Moment laws for drive-in of an arbitrary profile

Depth x is measured from the interface between the semiconductor and its cap, and it increases into the wafer. C(x,t) is the dopant concentration. The flux in the direction of increasing x is −D ∂C/∂x, with a diffusivity D that depends on neither position, time nor concentration. The balance of dopant atoms is then

∂C/∂t = D ∂²C/∂x², for x > 0 and t > 0.

A sealed surface passes no dopant, so ∂C/∂x = 0 at x = 0. A deep wafer is represented by the half-line 0 < x < ∞. The initial profile C₀(x) is non-negative, with a finite, non-zero dose and a finite second moment. All integrals over depth run from 0 to ∞.

The dose and the first two moments are

Q = ∫ C dx, M₁ = ∫ x C dx, M₂ = ∫ x² C dx.

The mean depth is ⟨x⟩ = M₁/Q and the mean-square depth is ⟨x²⟩ = M₂/Q. Both refer to the surface, not to the centre of the profile. The variance about the mean is σ² = ⟨x²⟩ − ⟨x⟩². A subscript 0 on an average or on σ marks its value at t = 0.

PROBLEM 1. From the diffusion equation to a rate equation for averages

Let φ(x) be a polynomial weight. Find the rate of change of ∫ φ C dx, first without using the seal. Assume for this step that C is smooth, that φ ∂C/∂x and C dφ/dx vanish at great depth, and that the time derivative may be taken under the integral.

Solution

Insert the diffusion equation:

d/dt ∫ φ C dx = D ∫ φ (∂²C/∂x²) dx.

One integration by parts gives

∫ φ (∂²C/∂x²) dx = −φ(0) ∂C/∂x(0,t) − ∫ φ′ (∂C/∂x) dx.

A second one gives

−∫ φ′ (∂C/∂x) dx = φ′(0) C(0,t) + ∫ φ″ C dx.

Together,

d/dt ∫ φ C dx = −D φ(0) ∂C/∂x(0,t) + D φ′(0) C(0,t) + D ∫ φ″ C dx.

The first term is the exchange of dopant through the surface, and a sealed surface removes it. The second term contains the surface concentration, and it remains when the surface is sealed. The third term acts throughout the profile.

PROBLEM 2. The two moment laws, and the place where the seal enters

Apply the rate equation to φ = 1, φ = x and φ = x². Then find what a leaking cap does to the mean-square depth.

Solution

For φ = 1 both derivatives of φ vanish, and

dQ/dt = −D ∂C/∂x(0,t).

The seal makes this zero, so Q is constant.

For φ = x we have φ(0) = 0, φ′(0) = 1 and φ″ = 0. Hence

dM₁/dt = D C(0,t).

For φ = x² we have φ(0) = 0, φ′(0) = 0 and φ″ = 2. Hence

dM₂/dt = 2D Q.

Division by the constant dose gives the two laws for a sealed surface:

d⟨x⟩/dt = D C(0,t)/Q,

d⟨x²⟩/dt = 2D, so that ⟨x²⟩ = ⟨x²⟩₀ + 2Dt.

The shape of the profile has dropped out of the second law. It enters the first law through one number at each instant, the surface concentration.

The equations for M₁ and M₂ did not use the seal, because their weights vanish at x = 0. The seal enters through the division by Q. If the cap leaks, the quotient rule gives

d⟨x²⟩/dt = 2D − ⟨x²⟩ (1/Q) dQ/dt.

Loss of dopant means dQ/dt < 0, so the mean-square depth then grows faster than 2D. A diffusivity computed as the growth of ⟨x²⟩ divided by 2t comes out too high in that case. Comparing the doses before and after the anneal tests the premise of constant dose.

PROBLEM 3. The same laws for any initial profile

Problem 2 assumed smoothness and decay at great depth. Remove these assumptions by building the profile from thin sheets. Start with a sheet of unit dose at depth y.

Solution

Place an image sheet at −y. The resulting concentration per unit dose is

K(x,y,t) = [exp(−(x−y)²/(4Dt)) + exp(−(x+y)²/(4Dt))] / √(4πDt).

Each term solves the diffusion equation. The sum is even in x, so its slope at x = 0 is zero and the surface is sealed. As t → 0 the first term contracts to the sheet at y, while the image lies outside the wafer.

The image term on x > 0 is the mirror image of the part of the first Gaussian that lies at x < 0. An integral of an even weight times K over the half-line therefore equals the integral of that weight times one Gaussian over the whole line. This Gaussian has mean y and variance 2Dt. With the weights 1 and x²,

∫ K dx = 1, ∫ x² K dx = y² + 2Dt.

For the mean depth the even weight is |x|. With w = √(4Dt), the integral is

m(y,t) = ∫ x K dx = y erf(y/w) + (w/√π) exp(−y²/w²).

Differentiate m with respect to w. The derivative of the error function contributes −(2y²/(w²√π)) exp(−y²/w²). The second term contributes (1/√π) exp(−y²/w²) + (2y²/(w²√π)) exp(−y²/w²). The terms in y² cancel:

∂m/∂w = (1/√π) exp(−y²/w²).

Since dw/dt = 2D/w,

∂m/∂t = (2D/(w√π)) exp(−y²/w²) = D K(0,y,t).

At t = 0 the mean depth of the sheet is y. Integration over time gives

m(y,t) = y + D ∫₀ᵗ K(0,y,t′) dt′.

An arbitrary profile is the superposition C(x,t) = ∫ C₀(y) K(x,y,t) dy. All factors are non-negative, so Tonelli's theorem permits the integrals to be taken in either order. Averaging the sheet results with the weight C₀(y)/Q yields

⟨x²⟩ = ⟨x²⟩₀ + 2Dt,

⟨x⟩ = ⟨x⟩₀ + (D/Q) ∫₀ᵗ C(0,t′) dt′.

For t > 0 the surface concentration is continuous in time, and differentiating the last line returns d⟨x⟩/dt = D C(0,t)/Q. Steps, kinks and several peaks in C₀ are all covered. The premises are constant D, a sealed surface, a half-line, and a finite dose and second moment.

PROBLEM 4. Extracting D from two profiles

A profile is recorded before and after an anneal of duration t. Compare the diffusivity obtained from the mean-square depth with the one obtained from the variance. Then find the effect of a depth scale whose zero is displaced by the same amount δ in both records.

Solution

The second-moment law gives

D = (⟨x²⟩ − ⟨x²⟩₀)/(2t).

A wrong concentration scale that multiplies a whole profile by a constant cancels in ⟨x²⟩, even if the constant differs between the two records.

For the variance, subtract the squares of the means:

σ² − σ₀² = 2Dt − (⟨x⟩² − ⟨x⟩₀²).

K(0,y,t) is positive for t > 0, so C(0,t) is positive and the mean depth increases. The variance therefore gains less than 2Dt. The diffusivity inferred from it,

D_var = (σ² − σ₀²)/(2t) = D − (⟨x⟩² − ⟨x⟩₀²)/(2t),

is lower than D. The difference is the effect of reflection at the surface.

Now let the recorded depth be x + δ. Its mean square is ⟨x²⟩ + 2δ⟨x⟩ + δ². In the difference between the two records δ² cancels, and the inferred diffusivity is

D_off = D + δ (⟨x⟩ − ⟨x⟩₀)/t.

A positive δ raises the result and a negative δ lowers it. The variance is unaffected by δ, but it carries the reflection term found above.

PROBLEM 5. Surface concentration for a skewed implant

Take the model profile

C₀(x) = Q x² exp(−x/a)/(2a³),

where a is a length. Find its initial moments and the surface concentration during drive-in.

Solution

The integral of xⁿ⁺² exp(−x/a) equals (n+2)! aⁿ⁺³. Hence

⟨xⁿ⟩₀ = aⁿ (n+2)!/2,

which gives ⟨x⟩₀ = 3a, ⟨x²⟩₀ = 12a² and ⟨x³⟩₀ = 60a³. The initial variance is 3a². The third central moment is 60a³ − 3(3a)(12a²) + 2(3a)³ = 6a³. The skewness is 6/(3√3) = 2/√3, and its positive sign marks a tail towards greater depth. Setting dC₀/dx = 0 places the peak at x = 2a.

Measure the diffusion length in units of a by s = √(Dt)/a. With y = az, superposition at x = 0 gives

C(0,t) = (Q/a) (1/(2s√π)) ∫₀^∞ z² exp(−z − z²/(4s²)) dz.

To evaluate the integral, replace exp(−z) by exp(−bz) and omit z². Completing the square gives

J(b) = ∫₀^∞ exp(−bz − z²/(4s²)) dz = s√π f(b), with f(b) = exp(b²s²) erfc(bs).

Two derivatives with respect to b restore the factor z². They follow from

f′ = 2bs² f − 2s/√π,

f″ = 2s² f + 2bs² f′.

At b = 1, with F(s) = exp(s²) erfc(s),

f″(1) = (2s² + 4s⁴) F − 4s³/√π.

The required integral is s√π f″(1), and therefore

C(0,t) = (Q/a) g(s), g(s) = (s² + 2s⁴) F(s) − 2s³/√π.

At t = 0 this is zero, as the initial profile requires. The mean depth thus starts with zero rate, while the mean-square depth grows at the rate 2D from the beginning.

PROBLEM 6. Mean depth of the skewed profile in closed form

Integrate the first-moment law for the profile of Problem 5.

Solution

From Dt = a²s² follows D dt = 2a²s ds. The law d⟨x⟩ = (D C(0,t)/Q) dt becomes

d⟨x⟩/ds = 2a s g(s) = a [(2s³ + 4s⁵) F − 4s⁴/√π].

The derivative of F is F′ = 2sF − 2/√π. Try ⟨x⟩/a = P(s) F + R(s)/√π with polynomials P and R. The factors of F require

P′ + 2sP = 2s³ + 4s⁵.

With P = αs⁴ + βs² + γ, comparison of powers gives α = 2, 2α + β = 1 and β + γ = 0. Hence β = −3 and γ = 3.

The remaining terms require R′ = 2P − 4s⁴ = 6 − 6s², so R = 6s − 2s³ plus a constant. At s = 0 we have F = 1 and P = 3, which already matches ⟨x⟩₀ = 3a, and the constant is zero. The result is

⟨x⟩ = a [(3 − 3s² + 2s⁴) F(s) + (6s − 2s³)/√π].

PROBLEM 7. A phosphorus implant in capped germanium

Use the skewed profile as a model of phosphorus implanted into germanium under a sealing cap. The dose is 10¹⁴ cm⁻². The profile length a = 10 nm and the constant diffusivity D = 10⁻¹⁴ cm²/s are assumed parameters, and the results below are those of the model. Find the moments after anneals of 100 s, 400 s and 1600 s. Determine the errors of Problem 4 for the 400 s anneal, and the time needed for a root-mean-square depth of 50 nm.

Solution

The initial peak lies at 20 nm and has the concentration 2Q/(a e²) = 2.71 × 10¹⁹ cm⁻³. The three anneals have s = 1, 2 and 4. The root-mean-square depth is √(12a² + 2Dt). The mean depth follows from Problem 6, the surface concentration from Problem 5, and σ from √(⟨x²⟩ − ⟨x⟩²).

Before the anneal:
mean depth 30 nm; root-mean-square depth 34.6 nm; σ = 17.3 nm; surface concentration zero.

After 100 s:
mean depth 31.1 nm; root-mean-square depth 37.4 nm; σ = 20.8 nm; surface concentration 1.54 × 10¹⁹ cm⁻³.

After 400 s:
mean depth 36.2 nm; root-mean-square depth 44.7 nm; σ = 26.3 nm; surface concentration 1.67 × 10¹⁹ cm⁻³.

After 1600 s:
mean depth 53.0 nm; root-mean-square depth 66.3 nm; σ = 39.8 nm; surface concentration 1.19 × 10¹⁹ cm⁻³.

Of the three anneals, the middle one leaves the highest surface concentration. The rate of the mean depth is proportional to this concentration, so it is not constant in time. At 400 s the instantaneous rate D C(0,t)/Q is 0.0167 nm/s, while the average rate since the start is 0.0154 nm/s. The displacement of the mean is the time integral of the rate, not the final rate multiplied by the time.

The mean-square depth needs no such integral. During the 400 s anneal it grows by 2Dt = 800 nm². The variance grows by 391 nm². Taking half the variance growth per unit time as the diffusivity therefore gives 4.89 × 10⁻¹⁵ cm²/s, which is 0.489 times the D put into the model.

The growth of the variance falls further and further below the straight line followed by the growth of the mean-square depth. Both are plotted against the anneal time for the skewed profile, with a = 10 nm and D = 10⁻¹⁴ cm²/s held fixed. The vertical gap between the curves is the reflection term ⟨x⟩² − ⟨x⟩₀² of Problem 4.

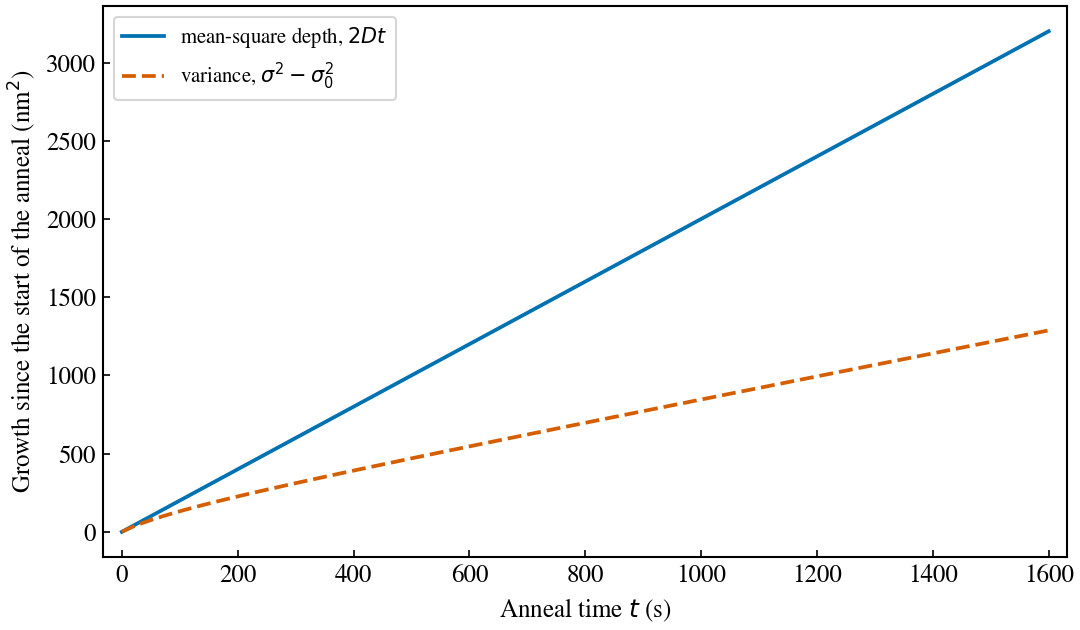

Suppose instead that the mean-square depth is used, but both depth scales read 2 nm too deep. The inferred diffusivity is then 1.03 × 10⁻¹⁴ cm²/s, too high by 3.1 %. For this model and this displacement, the offset error is smaller than the error from using the variance.

Finally, solve the second-moment law for the time at which the root-mean-square depth reaches a target X:

t = (X² − 12a²)/(2D).

For X = 50 nm this gives t = 650 s. The calculation uses one moment of the implanted profile and the diffusivity. Any other initial profile with the same mean-square depth needs the same time under the same premises, whatever its skewness.